\section{Activation energy in the bimolecular dangling-bond model}
\label{app:bimolecular}

\subsection{Problem}

An amorphous layer of thickness $L=100\ \mathrm{nm}$ lies on an intrinsic Ge (100) crystal and regrows at $T_1=623\ \mathrm{K}$ by solid-phase epitaxy. The planar interface is described by a model with these premises.

\begin{enumerate}
\item The interface carries $n$ dangling bonds per unit area, spread uniformly. At $t=0$, when the layer is at its annealing temperature, $n=0$.
\item Dangling bonds form in pairs. The rate $g$ counts pair-creation events per unit area and time, and it does not depend on $n$.
\item Dangling bonds vanish in pairs. The product $kn^2$ counts pair-annihilation events per unit area and time, and $k$ does not depend on $n$.
\item Each dangling bond transfers a net number $r$ of atoms per unit time from the amorphous layer to the crystal.
\item The coefficients $g$, $k$ and $r$ follow Arrhenius laws with activation energies $E_g$, $E_k$ and $E_r$ and with prefactors that do not depend on temperature. No dopant enters them.
\item The crystal has the diamond structure, with an assumed cubic lattice parameter $a=0.57\ \mathrm{nm}$ at all temperatures considered.
\end{enumerate}

The kinetic parameters are assumed values of the model. At $T_1$ the three coefficients are
\begin{align}
g_1&=9\ \mathrm{\mu m^{-2}\,s^{-1}}, &
k_1&=16\ \mathrm{\mu m^{2}\,s^{-1}}, &
r_1&=1200\ \mathrm{ms^{-1}},
\label{eq:rates}
\end{align}
and the assumed activation energies are
\begin{align}
E_g&=2.6\ \mathrm{eV}, &
E_k&=0.6\ \mathrm{eV}, &
E_r&=1.1\ \mathrm{eV}.
\label{eq:energies}
\end{align}
The numerical results below are therefore results of the model. A subscript 1 or 2 on a rate, density or velocity denotes its value at $T_1$ or $T_2$.

\begin{enumerate}
\item[(a)] Derive the steady regrowth velocity $v$ and evaluate it at $T_1$.
\item[(b)] Derive the activation energy $E$ of $v$ and evaluate it.
\item[(c)] Find the velocity at $T_2=643\ \mathrm{K}$ and recover $E$ from the two velocities.
\item[(d)] Bound the time needed to regrow the layer at $T_1$, including the build-up of the dangling bonds from $n=0$.
\item[(e)] Replace pair annihilation by the loss of single bonds at fixed traps, with rate $\kappa n$ per unit area. Let $\kappa$ have the activation energy $E_k$ and a prefactor that gives the same steady velocity at $T_1$. Find the new activation energy and the new velocity at $T_2$.
\end{enumerate}

\subsection{Solution}

\paragraph{(a) Steady velocity.}
One creation event adds two dangling bonds and one annihilation event removes two. The balance per unit area is
\begin{equation}
\frac{dn}{dt}=2g-2kn^2 .
\label{eq:balance}
\end{equation}
In the steady state the left side is zero. The common factor 2 cancels, and the positive root is
\begin{equation}
n_{\mathrm s}=\left(\frac{g}{k}\right)^{1/2}.
\label{eq:nss}
\end{equation}
The quotient $g/k$ has the unit $\mathrm{\mu m^{-4}}$, so its square root is an areal density. At $T_1$,
\begin{equation}
n_{\mathrm s,1}=\left(\frac{9\ \mathrm{\mu m^{-2}\,s^{-1}}}{16\ \mathrm{\mu m^{2}\,s^{-1}}}\right)^{1/2}
=0.750\ \mathrm{\mu m^{-2}} .
\end{equation}

The $n$ dangling bonds on a unit area transfer $rn$ atoms per unit time. Each atom adds its atomic volume $\Omega$ to the crystal. The cubic cell of the diamond structure holds eight atoms, which gives
\begin{equation}
\Omega=\frac{a^3}{8}=0.0231\ \mathrm{nm^3} .
\end{equation}
The crystal volume added per unit area and time is the velocity of the interface relative to the crystal. With Eq.~\eqref{eq:nss} it becomes
\begin{equation}
v=\Omega\,r\,n_{\mathrm s}=\Omega\,r\left(\frac{g}{k}\right)^{1/2}.
\label{eq:v}
\end{equation}
For the numerical value, $1\ \mathrm{ms^{-1}}=10^{3}\ \mathrm{s^{-1}}$ and $1\ \mathrm{\mu m^{-2}}=10^{-6}\ \mathrm{nm^{-2}}$. Hence
\begin{align}
v_1&=\left(0.0231\ \mathrm{nm^3}\right)
\left(1200\cdot 10^{3}\ \mathrm{s^{-1}}\right)
\left(0.750\cdot 10^{-6}\ \mathrm{nm^{-2}}\right)\nonumber\\
&=0.0208\ \mathrm{nm\,s^{-1}} .
\label{eq:v1}
\end{align}

\paragraph{(b) Activation energy.}
Let $\beta=1/(k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant. The activation energy of the velocity is defined by
\begin{equation}
E=-\frac{d\ln v}{d\beta}.
\label{eq:defE}
\end{equation}
The logarithm of Eq.~\eqref{eq:v} is
\begin{equation}
\ln v=\ln\Omega+\ln r+\tfrac12\ln g-\tfrac12\ln k .
\label{eq:lnv}
\end{equation}
The atomic volume does not depend on temperature in this model. The Arrhenius laws give $d\ln r/d\beta=-E_r$, $d\ln g/d\beta=-E_g$ and $d\ln k/d\beta=-E_k$. Inserting these slopes into Eq.~\eqref{eq:defE} yields
\begin{equation}
E=E_r+\frac{E_g-E_k}{2}.
\label{eq:E}
\end{equation}
The factor one half comes from the square root in Eq.~\eqref{eq:nss}, and thus from the quadratic loss. The annihilation energy enters with a minus sign, because faster annihilation lowers the density of dangling bonds. With the assumed energies,
\begin{equation}
E=1.1\ \mathrm{eV}+\frac{2.6\ \mathrm{eV}-0.6\ \mathrm{eV}}{2}
=2.10\ \mathrm{eV}.
\end{equation}

If creation and annihilation pass through the same transition state in opposite directions, $E_g-E_k$ is the energy $E_{\mathrm p}$ needed to form one separated pair. Equation~\eqref{eq:E} then reads $E=E_r+E_{\mathrm p}/2$: the rearrangement energy plus the formation energy per dangling bond. Under this added premise the parameters give $E_{\mathrm p}=2\ \mathrm{eV}$.

The activation energy also sets the sensitivity of the velocity to temperature. Since $d\beta/dT=-1/(k_{\mathrm B}T^2)$,
\begin{equation}
\frac{1}{v}\frac{dv}{dT}=\frac{E}{k_{\mathrm B}T^2},
\end{equation}
which at $T_1$ equals $6.28$ percent per kelvin.

\paragraph{(c) Second temperature.}
An Arrhenius law with a constant prefactor can be referred to its value at $T_1$. For the pair-creation rate this gives
\begin{equation}
g_2=g_1\exp\left(E_g\,\Delta\right),\qquad
\Delta=\frac{1}{k_{\mathrm B}T_1}-\frac{1}{k_{\mathrm B}T_2}
=0.579\ \mathrm{eV^{-1}} ,
\label{eq:delta}
\end{equation}
and $k_2$ and $r_2$ follow in the same way with $E_k$ and $E_r$. Equations~\eqref{eq:nss} and \eqref{eq:v} then give the last two rows of Table~\ref{tab:temps}.

\begin{table}[h]
\caption{Rates, steady dangling-bond density and velocity of the model at the two temperatures.}
\label{tab:temps}
\begin{tabular}{llll}
\hline
Quantity & Unit & $T_1$ & $T_2$\\
\hline
$g$ & $\mathrm{\mu m^{-2}\,s^{-1}}$ & $9$ & $40.6$\\
$k$ & $\mathrm{\mu m^{2}\,s^{-1}}$ & $16$ & $22.7$\\
$r$ & $\mathrm{ms^{-1}}$ & $1200$ & $2270$\\
$n_{\mathrm s}$ & $\mathrm{\mu m^{-2}}$ & $0.750$ & $1.34$\\
$v$ & $\mathrm{nm\,s^{-1}}$ & $0.0208$ & $0.0703$\\
\hline
\end{tabular}
\end{table}

The ratio of the velocities is $v_2/v_1=3.38$. Integration of Eq.~\eqref{eq:defE} between the two temperatures, with constant $E$, gives
\begin{equation}
E=\frac{\ln(v_2/v_1)}{\Delta}
=\frac{1.22}{0.579\ \mathrm{eV^{-1}}}
=2.10\ \mathrm{eV},
\label{eq:twopoint}
\end{equation}
in agreement with part (b). The two velocities determine the combination in Eq.~\eqref{eq:E}. They do not determine its three energies separately: raising $E_g$ and $E_k$ by the same amount leaves $E$ unchanged.

\paragraph{(d) Regrowth time with the initial transient.}
Set $u=n/n_{\mathrm s}$. Equation~\eqref{eq:balance} becomes
\begin{equation}
\frac{du}{dt}=\frac{1-u^2}{\tau},\qquad
\tau=\frac{1}{2\sqrt{gk}} .
\label{eq:tau}
\end{equation}
Separation of variables with $u(0)=0$ gives $\operatorname{artanh}u=t/\tau$, or
\begin{equation}
n(t)=n_{\mathrm s}\tanh\frac{t}{\tau}.
\label{eq:tanh}
\end{equation}
The product $gk$ has the unit $\mathrm{s^{-2}}$, so $\tau$ is a time. At $T_1$ it equals
\begin{equation}
\tau_1=\frac{1}{2\sqrt{\left(9\ \mathrm{\mu m^{-2}\,s^{-1}}\right)\left(16\ \mathrm{\mu m^{2}\,s^{-1}}\right)}}
=41.7\ \mathrm{ms}.
\end{equation}

The instantaneous velocity is $\Omega r n(t)=v\tanh(t/\tau)$. Its time integral is the regrown thickness
\begin{equation}
x(t)=v\tau\ln\cosh\frac{t}{\tau}
=v\left(t-\tau\ln 2\right)+v\tau\ln\left(1+e^{-2t/\tau}\right).
\label{eq:x}
\end{equation}
The last term is positive, so $x(t)>v(t-\tau\ln2)$. Since $\tanh(t/\tau)<1$, also $x(t)<vt$ for $t>0$. The time $t_L$ at which $x=L$ therefore satisfies
\begin{equation}
\frac{L}{v}<t_L<\frac{L}{v}+\tau\ln 2 .
\label{eq:bounds}
\end{equation}
At $T_1$ the lower bound is
\begin{equation}
\frac{L}{v_1}=\frac{100\ \mathrm{nm}}{0.0208\ \mathrm{nm\,s^{-1}}}
=4800\ \mathrm{s},
\end{equation}
evaluated with the unrounded velocity. The two bounds differ by $\tau_1\ln2=28.9\ \mathrm{ms}$, which is $6.02$ parts per million of $L/v_1$. For this layer the steady velocity thus fixes the regrowth time to within that fraction.

\paragraph{(e) Loss of single bonds.}
Each loss event at a trap now removes one dangling bond, while each creation event still adds two. The balance and its steady solution are
\begin{equation}
\frac{dn}{dt}=2g-\kappa n,\qquad n_{\mathrm s}=\frac{2g}{\kappa}.
\label{eq:linear}
\end{equation}
Equal velocities at $T_1$ require equal densities, because $\Omega$ and $r$ are unchanged. This fixes
\begin{equation}
\kappa_1=\frac{2g_1}{n_{\mathrm s,1}}
=\frac{2\left(9\ \mathrm{\mu m^{-2}\,s^{-1}}\right)}{0.750\ \mathrm{\mu m^{-2}}}
=24\ \mathrm{s^{-1}} .
\end{equation}
The velocity is now $v'=2\Omega rg/\kappa$. Its logarithm contains $\ln g$ and $\ln\kappa$ with full weight, and the definition in Eq.~\eqref{eq:defE} gives
\begin{equation}
E'=E_r+E_g-E_k=3.10\ \mathrm{eV}.
\label{eq:Elin}
\end{equation}
This exceeds the bimolecular value by $(E_g-E_k)/2=1\ \mathrm{eV}$. At $T_2$ the velocity is
\begin{equation}
v'_2=v_1\exp(E'\Delta)=0.126\ \mathrm{nm\,s^{-1}},
\end{equation}
compared with $v_2=0.0703\ \mathrm{nm\,s^{-1}}$ for pair annihilation. The two loss laws agree at $T_1$ by construction and separate at $T_2$, since the order of the loss determines the weight of $E_g-E_k$ in the activation energy.

The line for single-bond loss falls more steeply with $\beta$ than the line for pair annihilation. The plot shows the steady velocities $v'$ and $v$ on a logarithmic scale, with the activation energies fixed at $E'=3.10\ \mathrm{eV}$ and $E=2.10\ \mathrm{eV}$ and the common velocity at $T_1$ fixed at $0.0208\ \mathrm{nm\,s^{-1}}$. The lines cross at $T_1$, so single-bond loss gives the faster regrowth at higher temperatures, to the left of the crossing, and the slower regrowth at lower ones.

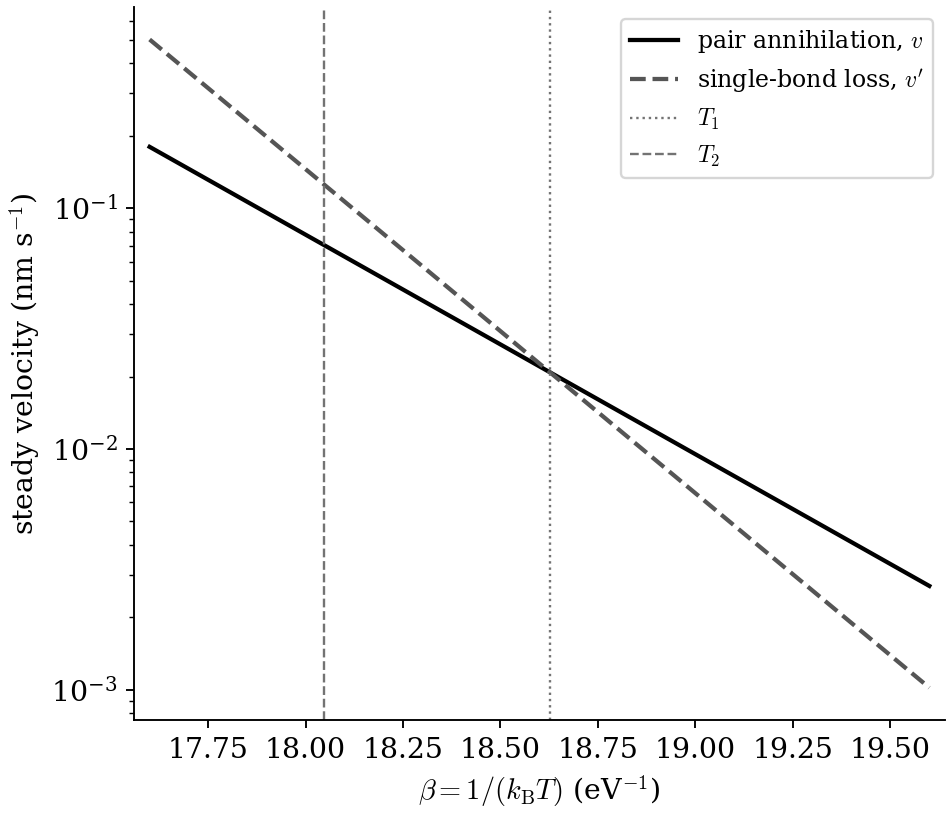

\subsection{Result}

For steady pair creation and pair annihilation, with Arrhenius coefficients of constant prefactor,
\begin{equation}
v=\Omega r\left(\frac{g}{k}\right)^{1/2},\qquad
E=E_r+\frac{E_g-E_k}{2}.
\end{equation}
The assumed parameters give $v_1=0.0208\ \mathrm{nm\,s^{-1}}$ at $623\ \mathrm{K}$ and $E=2.10\ \mathrm{eV}$.